\section*{The no-exchange assumption in Thomas--Fermi--Weizs\"acker binding}

Thomas--Fermi theory with a gradient term binds extra electrons and binds neutral atoms to each other. Both conclusions are stated for a functional without exchange. This page shows where that omission enters, derives the term it removes from a trial energy of a dimer, and evaluates that term for a model copper dimer.

\subsection*{Functional and result}

Equations are in atomic units: lengths in $a_0$, energies in $E_h$. The density is $\rho=\psi^2$ with $\psi\ge 0$, spins are paired, and nuclei are fixed point charges. For an atom of nuclear charge $Z$,
\begin{equation}
E[\psi]=\frac{\lambda}{2}\int|\nabla\psi|^2+C_F\int\rho^{5/3}-\int\frac{Z}{r}\rho+\frac12\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}-\eta\,C_x\int\rho^{4/3},
\end{equation}
with $\lambda>0$ and
\begin{equation}
C_F=\frac{3}{10}(3\pi^2)^{2/3},\qquad C_x=\frac34\left(\frac{3}{\pi}\right)^{1/3}.
\end{equation}
The assumption under study is $\eta=0$. Restoring local exchange means $\eta=1$.

For $\eta=0$, let $N_c$ be the largest electron number for which a minimiser exists. Benguria, Brezis and Lieb proved $N_c>Z$, and the chemical potential $\mu$ is negative at neutrality. Benguria and Lieb proved that $N_c-Z$ is bounded uniformly in $Z$, and Solovej proved that it has a limit as $Z\to\infty$.

\subsection*{Where the assumption enters: the scaling law}

Put $\mathbf r=\lambda^{-1/2}\mathbf x$, $\psi=\lambda^{3/2}u(\mathbf x)$ and $Z=\lambda^{3/2}\zeta$. Electron number then carries a factor $\lambda^{3/2}$, and
\begin{equation}
E=\lambda^{7/2}\left[\mathcal E_\zeta[u]-\frac{\eta}{\lambda}\,C_x\int u^{8/3}\,d^3x\right],
\end{equation}
where $\mathcal E_\zeta$ is the functional with $\lambda=1$, $\eta=0$ and nuclear charge $\zeta$. For $\eta=0$ the bracket contains no $\lambda$, so
\begin{equation}
N_c(Z,\lambda)=\lambda^{3/2}\,n_c\!\left(Z/\lambda^{3/2}\right),\qquad
\lim_{Z\to\infty}(N_c-Z)=\lambda^{3/2}\lim_{\zeta\to\infty}\bigl(n_c(\zeta)-\zeta\bigr).
\end{equation}
This is the $\lambda^{3/2}$ law. For $\eta=1$ the bracket keeps a coupling $1/\lambda$, and the argument no longer gives a pure power.

\subsection*{Where the assumption enters: the pair energy}

Take two equal neutral atoms $A$ and $B$ at separation $R$. The premise is that each has a spherical minimiser with $\mu<0$. Its electrostatic potential and its density then both decay exponentially, and the Euler equation reduces at large $r$ to $-\tfrac{\lambda}{2}\nabla^2\psi=\mu\psi$. Hence
\begin{equation}
\psi\simeq C\,\frac{e^{-\kappa r}}{r},\qquad \kappa^2=-\frac{2\mu}{\lambda}.
\end{equation}
Exchange adds a potential proportional to $\rho^{1/3}$, which also decays exponentially, so the same form holds for $\eta=1$ with that atom's own $\kappa$ and $C$.

Use $\rho_A+\rho_B$ as trial density for the dimer. It has the required $2Z$ electrons, so the interaction energy $U(R)$, measured from two separate atoms, obeys
\begin{equation}
U(R)\le -G+T+W-\eta X .
\end{equation}
Direct subtraction gives
\begin{align}
G&=\frac{\lambda}{2}\int\frac{|\psi_A\nabla\psi_B-\psi_B\nabla\psi_A|^2}{\rho_A+\rho_B},\\
T&=C_F\int\left[(\rho_A+\rho_B)^{5/3}-\rho_A^{5/3}-\rho_B^{5/3}\right],\\
X&=C_x\int\left[(\rho_A+\rho_B)^{4/3}-\rho_A^{4/3}-\rho_B^{4/3}\right],
\end{align}
and $W$ is the electrostatic energy between the two neutral charge distributions.

Up to powers of $R$, the region around the midplane gives
\begin{equation}
G\sim e^{-\kappa R},\qquad X\sim e^{-4\kappa R/3},\qquad T\sim e^{-5\kappa R/3},
\end{equation}
while $W$ is of order $e^{-2\kappa R}$. At large $R$ the gain $G$ wins, so $U(R)<0$ and the atoms bind. Setting $\eta=0$ removes $X$, the largest of the three terms that follow $G$ in this ordering by exponentials.

\subsection*{The exchange term, derived}

Let $\nu$ be the density of one atom at the midpoint, and $s$ the logarithmic slope of $\psi$ there:
\begin{equation}
\nu=\frac{4C^2e^{-\kappa R}}{R^2},\qquad s=\kappa+\frac{2}{R}.
\end{equation}
With $z$ measured along the axis from the midpoint and $b$ the distance from the axis, $r_{A,B}\simeq R/2\pm z+b^2/R$. Expanding $\ln\rho$ to first order in these displacements,
\begin{equation}
\rho_{A,B}\simeq\nu\,e^{-2sb^2/R}\,e^{\mp2sz}.
\end{equation}

Near the axis the two logarithmic gradients point in opposite directions, so their difference has squared length $4s^2$. Therefore
\begin{equation}
G\simeq2\lambda s^2\nu\int_0^\infty2\pi b\,e^{-2sb^2/R}\,db\int_{-\infty}^{\infty}\frac{dz}{2\cosh 2sz}
=\frac{\pi^2}{4}\lambda R\,\nu .
\end{equation}

For exchange the transverse integral is $3\pi R/(8s)$. With $y=2sz$ the axial one is $J/(2s)$, where
\begin{equation}
J=\int_{-\infty}^{\infty}\left[(2\cosh y)^{4/3}-2\cosh\tfrac{4y}{3}\right]dy
=\frac{\Gamma(-2/3)^2}{2\,\Gamma(-4/3)} .
\end{equation}
To obtain the closed form, start from
\begin{equation}
\int_{-\infty}^{\infty}(2\cosh y)^p\,dy=\frac{\Gamma(-p/2)^2}{2\,\Gamma(-p)},\qquad p<0,
\end{equation}
and continue to $0<p<2$. The integrals of $e^{p|y|}$ and $e^{-p|y|}$ continue to $-2/p$ and $2/p$, so the two subtracted exponentials cancel. Numerically $J=$ 2.65. The result is
\begin{equation}
X\simeq\frac{3\pi C_xJ}{16}\,\frac{R\,\nu^{4/3}}{s^2},\qquad
\frac{X}{G}\simeq\frac{3C_xJ}{4\pi}\,\frac{\nu^{1/3}}{\lambda s^2}.
\end{equation}
These are leading-order expressions for $\kappa R\gg1$. Since $X>0$, exchange deepens the upper bound on $U$ and leaves the binding argument intact. Under the scaling above, $\nu\propto\lambda^3$ and $s\propto\lambda^{1/2}$, so $X/G\propto1/\lambda$: the same coupling that spoiled the $\lambda^{3/2}$ law.

The comparison is made at a given atomic tail. If switching on exchange changes $(\kappa,C)$ to $(\kappa',C')$, the leading $G$ is also multiplied by $(C'/C)^2e^{-(\kappa'-\kappa)R}$. That factor belongs to the isolated atom and is separate from $X$.

\subsection*{Size in a model copper dimer}

The model consists of two equal neutral atoms with $Z=29$. The nuclear charge enters the formulas through $\kappa$ and $C$. The assumed parameters are $\lambda=$ 0.2, $\kappa=$ 1 $a_0^{-1}$ and $C^2=$ 1 $a_0^{-1}$, which correspond to $\mu=$ −2.72 eV. The separations in the table are also assumed; they represent a stretched dimer.

\begin{center}
\begin{tabular}{cccc}
$R$ ($a_0$) & $G$ (meV) & $X$ (meV) & $X/G$ (\%)\\ \hline
8 & 2.25 & 0.0929 & 4.12\\
10 & 0.244 & 0.00483 & 1.98\\
12 & 0.0275 & 2.62 × 10⁻⁴ & 0.952
\end{tabular}
\end{center}

At all three separations the leading-order exchange term is less than a tenth of the gradient gain, and its share falls as the atoms move apart. These values belong to the assumed tail and are not a prediction for the copper molecule.

The exchange term $X$ lies below the gradient gain $G$ over the whole plotted range and falls more steeply with separation. The curves show the leading-order expressions for both terms against $R$, on a logarithmic energy scale, with $\lambda=$ 0.2, $\kappa=$ 1 $a_0^{-1}$ and $C^2=$ 1 $a_0^{-1}$ held fixed.

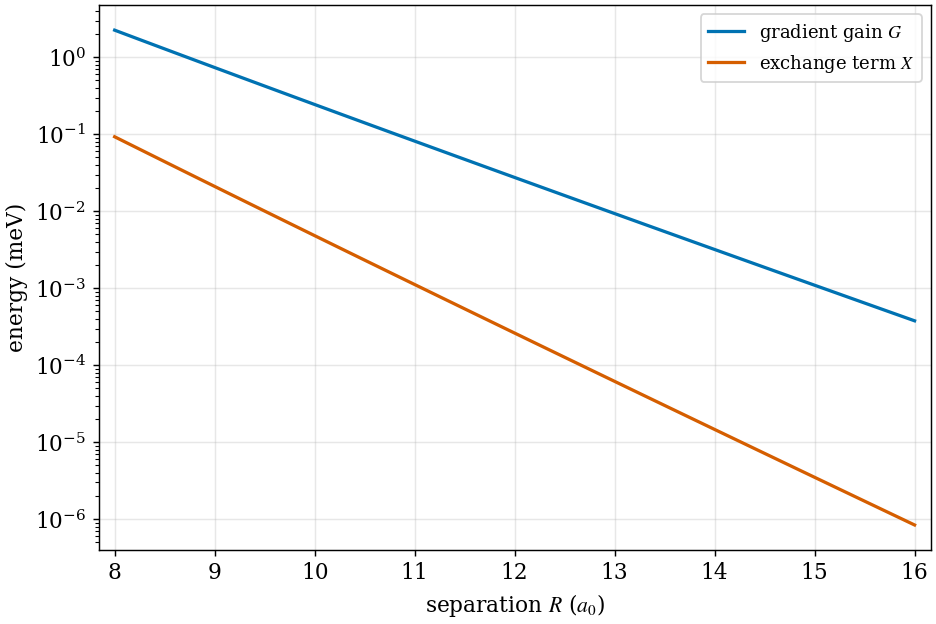

